MANNEBACK RECURSION FOR HARMONIC OVERLAP INTEGRALS
Comments in the margin

[1] What is claimed

Two electronic states of a diatomic molecule have harmonic potentials with angular frequencies ω′ (upper state) and ω″ (lower state) and minima at r′ and r″. Let

I(m,n) = ⟨m′|n″⟩,
b = √(ω′/ω″), c = (b + 1/b)/2, s = (b − 1/b)/2,
d = r′ − r″, D = d √(μω″/(2ħ)),

where μ is the reduced mass. Then

(A) c √(m+1) I(m+1,n) = √n I(m,n−1) + s √m I(m−1,n) − D I(m,n),

(B) c √(n+1) I(m,n+1) = √m I(m−1,n) − s √n I(m,n−1) + bD I(m,n),

(C) I(0,0) = c^(−1/2) exp(−bD²/(2c)).

A term with a negative index carries the factor √0 and drops out. The three lines together determine every I(m,n).

[2] Premises

The vibrational functions are reduced radial functions, that is, r times the radial factor, so the overlap is an integral over dr without a weight r². The rotational term is left out of both Hamiltonians. Both potentials are exact parabolas with the same reduced mass:

H′ = −(ħ²/2μ) d²/dr² + ½ μω′²(r − r′)²,
H″ = −(ħ²/2μ) d²/dr² + ½ μω″²(r − r″)².

The coordinate r runs over the whole real line. All functions are real and normalised.

[3] Why the overlap matters for a band

Let M(r) be the electronic transition moment. The vibronic moment is the integral of ψ′ₘ(r) M(r) ψ″ₙ(r) over r. If M does not depend on r, it leaves the integral as a factor, and the moment is M·I(m,n). The square q(m,n) = I(m,n)² is the Franck-Condon factor. The recursion itself does not use this premise about M.

[4] Ladder operators without a hidden momentum

For the lower well define two real operators,

X″ = √(μω″/(2ħ)) (r − r″), Y″ = √(ħ/(2μω″)) d/dr,

and set a″ = X″ + Y″, a″† = X″ − Y″. Since (d/dr) r − r (d/dr) = 1, the commutator of Y″ and X″ is

[Y″, X″] = √(ħ/(2μω″)) √(μω″/(2ħ)) = ½.

Hence [a″, a″†] = 2[Y″, X″] = 1. The product is

a″†a″ = X″² − Y″² + X″Y″ − Y″X″ = X″² − Y″² − ½.

Multiplying X″² by ħω″ gives the potential energy, and multiplying −Y″² by ħω″ gives the kinetic energy. Therefore H″ = ħω″(a″†a″ + ½). The upper well has the same construction with single primes.

[5] The phase convention, which fixes the signs

Each ground function is chosen as a positive Gaussian. The excited functions are generated by

a†|n⟩ = √(n+1) |n+1⟩, and then a|n⟩ = √n |n−1⟩,

within each well. In the scaled coordinate y = √2 X the raising operator is (y − d/dy)/√2. Acting on yⁿ exp(−y²/2), it produces the leading term √2 yⁿ⁺¹ exp(−y²/2). The highest power of every function thus has a positive coefficient. Reversing the sign of one function would reverse the sign of a whole row or column of I, and would leave q unchanged.

[6] One coordinate, two sets of operators

The position r and the derivative d/dr are common to both wells. From r − r′ = (r − r″) − d and √ω′ = b√ω″ it follows that

X′ = b(X″ − D), Y′ = Y″/b.

The shift affects X alone, because a constant displacement leaves d/dr unchanged. The frequency ratio multiplies X by b and divides Y by b.

[7] The inversion step

Solve the two relations for the lower-well operators:

X″ = X′/b + D, Y″ = bY′.

Insert X′ = (a′ + a′†)/2 and Y′ = (a′ − a′†)/2 into a″ = X″ + Y″:

a″ = (1/b)(a′ + a′†)/2 + b(a′ − a′†)/2 + D.

The coefficient of a′ is (1/b + b)/2 = c. The coefficient of a′† is (1/b − b)/2 = −s. Hence

(1) a″ = c a′ − s a′† + D.

The same substitution in a″† = X″ − Y″ gives

(2) a″† = c a′† − s a′ + D.

Two identities follow from the definitions of c and s:

c² − s² = (c + s)(c − s) = b · (1/b) = 1, and c + s = b.

The first makes (1) and (2) consistent with both commutators: [a″, a″†] = c² − s² = 1.

[8] Moving an operator onto the other function

The functions |m′⟩ and |n″⟩ are polynomials times Gaussians, so their product vanishes at both ends of the line. Integration by parts then has no boundary term:

∫ f (dg/dr) dr = −∫ (df/dr) g dr.

Moving Y′ from the right function to the left one reverses its sign, while X′ moves unchanged. So a′ acting to the right equals a′† acting to the left, even though the right function belongs to the other well:

⟨m′|a′|n″⟩ = √(m+1) I(m+1,n),
⟨m′|a′†|n″⟩ = √m I(m−1,n).

The adjoint is what makes a′ raise the index m here.

[9] The first recursion

Evaluate ⟨m′|a″|n″⟩ twice. Acting to the right as a lowering operator of the lower well, a″ gives √n I(m,n−1). Using (1) and the two matrix elements of comment [8] gives

√n I(m,n−1) = c √(m+1) I(m+1,n) − s √m I(m−1,n) + D I(m,n).

Isolate the term with m+1:

c √(m+1) I(m+1,n) = √n I(m,n−1) + s √m I(m−1,n) − D I(m,n).

This is (A). Division by c is permitted because b > 0 gives c > 0.

[10] The partner, and where its factor b comes from

Evaluate ⟨m′|a″†|n″⟩ in the same two ways, now with (2):

√(n+1) I(m,n+1) = c √m I(m−1,n) − s √(m+1) I(m+1,n) + D I(m,n).

This relation still contains the index m+1. Multiply it by c and replace c √(m+1) I(m+1,n) by the right side of (A):

c √(n+1) I(m,n+1)
= c² √m I(m−1,n) − s[√n I(m,n−1) + s √m I(m−1,n) − D I(m,n)] + cD I(m,n)
= (c² − s²) √m I(m−1,n) − s √n I(m,n−1) + (c + s)D I(m,n).

With c² − s² = 1 and c + s = b this is (B). The displacement enters (A) as D, measured in the length unit of the lower well, and enters (B) as bD = d √(μω′/(2ħ)), measured in that of the upper well.

[11] The seed integral, with the square completed

The two ground functions are

ψ′₀ = (μω′/(πħ))^(1/4) exp[−μω′(r − r′)²/(2ħ)],
ψ″₀ = (μω″/(πħ))^(1/4) exp[−μω″(r − r″)²/(2ħ)].

Write ρ = r − r″ and S = ω′ + ω″. The sum in the exponent of the product is

ω′(ρ − d)² + ω″ρ² = S(ρ − ω′d/S)² + ω′ω″d²/S.

The remaining constant is correct because ω′d² − ω′²d²/S = ω′(S − ω′)d²/S. The Gaussian integral over ρ equals √(2πħ/(μS)). Multiplication by the two normalisation factors gives

I(0,0) = √2 (ω′ω″)^(1/4) S^(−1/2) exp[−μω′ω″d²/(2ħS)].

Now √(ω′ω″) = bω″ and S = (1 + b²)ω″. The square of the prefactor is 2b/(1 + b²) = 1/c. The exponent without its sign is D²ω′/S = D²b²/(1 + b²) = bD²/(2c). This proves (C).

[12] The order of filling

Start with (C). Relation (B) at m = 0 reads

c √(n+1) I(0,n+1) = −s √n I(0,n−1) + bD I(0,n),

and produces the row m = 0. For each column n, relation (A) then raises m by one step at a time. The right side of (A) uses indices no larger than m and n, so a finite rectangle of the array needs no entry outside itself. Cutting the array at some highest m and n therefore introduces no truncation error into the entries kept.

The order does not affect the result. Both relations were derived for the integrals themselves, so any two permitted routes to an entry reach the same integral.

[13] The first entries written out

Relation (A) at m = n = 0 and relation (B) at m = n = 0 give

I(1,0) = −(D/c) I(0,0), I(0,1) = (bD/c) I(0,0).

One more use of (A) gives

I(1,1) = [I(0,0) − D I(0,1)]/c = (1/c − bD²/c²) I(0,0),
I(2,0) = [s I(0,0) − D I(1,0)]/(c√2) = (s/c + D²/c²) I(0,0)/√2.

For d > 0 the entry I(1,0) is negative: the function |1′⟩ is negative to the left of r′, and the lower ground function is centred there.

[14] Two checks by symmetry

Exchange of the wells. If the labels of the two wells are exchanged, then b becomes 1/b, c stays the same, s becomes −s, and d becomes −d. The new D is −d √(μω′/(2ħ)) = −bD. Exchanging m and n as well turns (A) into (B). The seed is unchanged, since (1/b)(bD)² = bD².

Reversal of the displacement. Reflect the coordinate about r″. The function |n″⟩ acquires the factor (−1)ⁿ. The function |m′⟩ acquires (−1)ᵐ and its centre moves from +d to −d. Hence I(m,n) at −d equals (−1)ᵐ⁺ⁿ I(m,n) at +d. The sign of d thus leaves every Franck-Condon factor unchanged in this model.

[15] Two limits that expose a wrong sign

Equal frequencies. Here b = c = 1 and s = 0. Relation (A) at n = 0 reduces to √(m+1) I(m+1,0) = −D I(m,0), so

I(m,0) = (−D)ᵐ exp(−D²/2)/√(m!).

The factors q(m,0) form a Poisson distribution with mean D².

Equal bond lengths. Here D = 0, and the reflection in comment [14] makes I(m,n) vanish for odd m + n. The first excited entry of the column n = 0 that can survive is

I(2,0) = s/(√2 c^(3/2)).

It is negative when the upper well has the lower frequency.

[16] Two sum rules for a column

The functions |m′⟩ form a complete orthonormal set on the real line. Parseval's theorem applied to |n″⟩ gives

Σₘ I(m,n)² = 1.

For the mean upper quantum number, invert the relations of comment [7], or use X′ and Y′ from comment [6] directly:

a′ = b(X″ − D) + Y″/b = c a″ + s a″† − bD.

Thus a′|n″⟩ = c√n |(n−1)″⟩ + s√(n+1) |(n+1)″⟩ − bD |n″⟩. Parseval's theorem applied to this function, with ⟨m′|a′|n″⟩ = √(m+1) I(m+1,n), gives

Σₘ m I(m,n)² = c²n + s²(n+1) + b²D².

The three terms add without cross terms because the three lower-well functions are orthogonal.

[17] Numerical illustration: a harmonic model of the SiO A-X system

The upper state A carries the single prime and the lower state X the double prime. The atomic masses are 27.977 amu for silicon and 15.995 amu for oxygen. The other parameters are assumed: harmonic wavenumbers of 850 cm⁻¹ for A and 1250 cm⁻¹ for X, and a bond longer in A by d = 0.11 Å. The results below belong to this model.

The reduced mass is μ = 10.177 amu. With c₀ for the speed of light, each angular frequency is 2πc₀ times the wavenumber. The parameters of the recursion are

b = 0.82462
c = 1.0186
s = −0.19403
D = 1.5109
bD = 1.2459

The seed (C) gives I(0,0) = 0.3933. Relation (A) then gives I(1,0) = −D I(0,0)/c = -0.5833. In the next step the two contributions to c√2 I(2,0) are

s I(0,0) = -0.0763
−D I(1,0) = 0.8813

Their sum divided by c√2 is I(2,0) = 0.5588.

The row m = 0 follows from (B), and the columns follow from (A). Each line lists I(m,0), I(m,1) and I(m,2):

m = 0: 0.3933; 0.4810; 0.4690
m = 1: -0.5833; -0.3274; -0.0278
m = 2: 0.5588; -0.1264; -0.3554
m = 3: -0.3878; 0.4759; 0.2074

Direct numerical integration of the product of the two oscillator functions for m = 3, n = 2 gives 0.2074, in agreement with the last entry.

Continuing the column n = 0 to m = 5 and squaring gives the Franck-Condon factors of the progression from the vibrational ground state of X:

q(0,0) = 0.1547
q(1,0) = 0.3403
q(2,0) = 0.3123
q(3,0) = 0.1504
q(4,0) = 0.0382
q(5,0) = 0.0040

By the first sum rule, all factors with m ≥ 6 together amount to 1.3 × 10⁻⁴. This remainder is smaller than q(1,0), and q(1,0) exceeds the other five listed factors, so it is the largest factor of the whole progression. The second sum rule gives a mean upper quantum number of s² + b²D² = 1.590.

The plot below shows q(m,0) for m = 0 to 3 as a function of d, with the masses and the harmonic wavenumbers of 850 cm⁻¹ for A and 1250 cm⁻¹ for X held fixed. As d grows, q(0,0) falls steadily and the highest maximum of each further factor lies at a larger d. The marked value d = 0.11 Å lies just short of the crossing at which q(2,0) overtakes q(1,0).

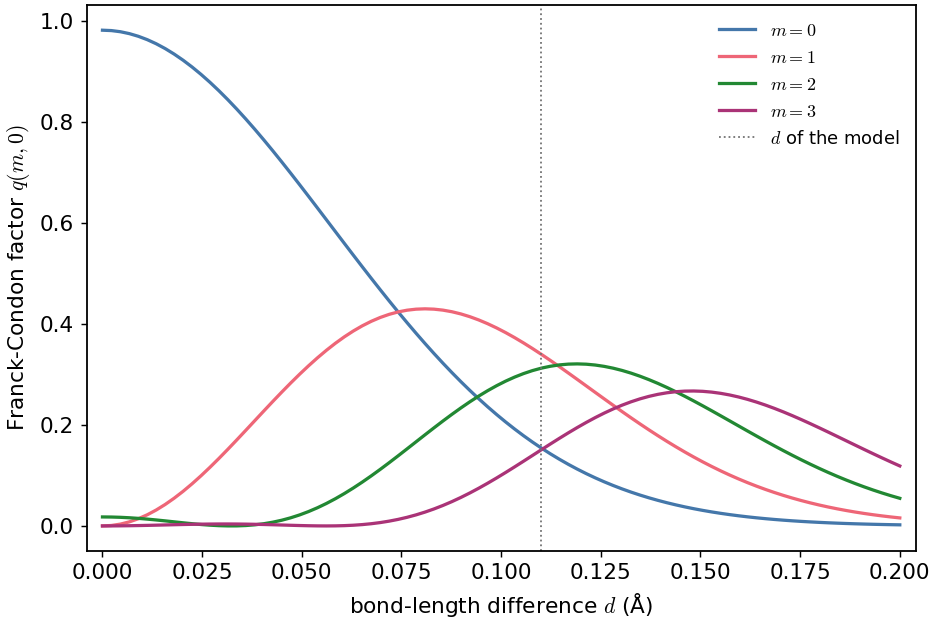

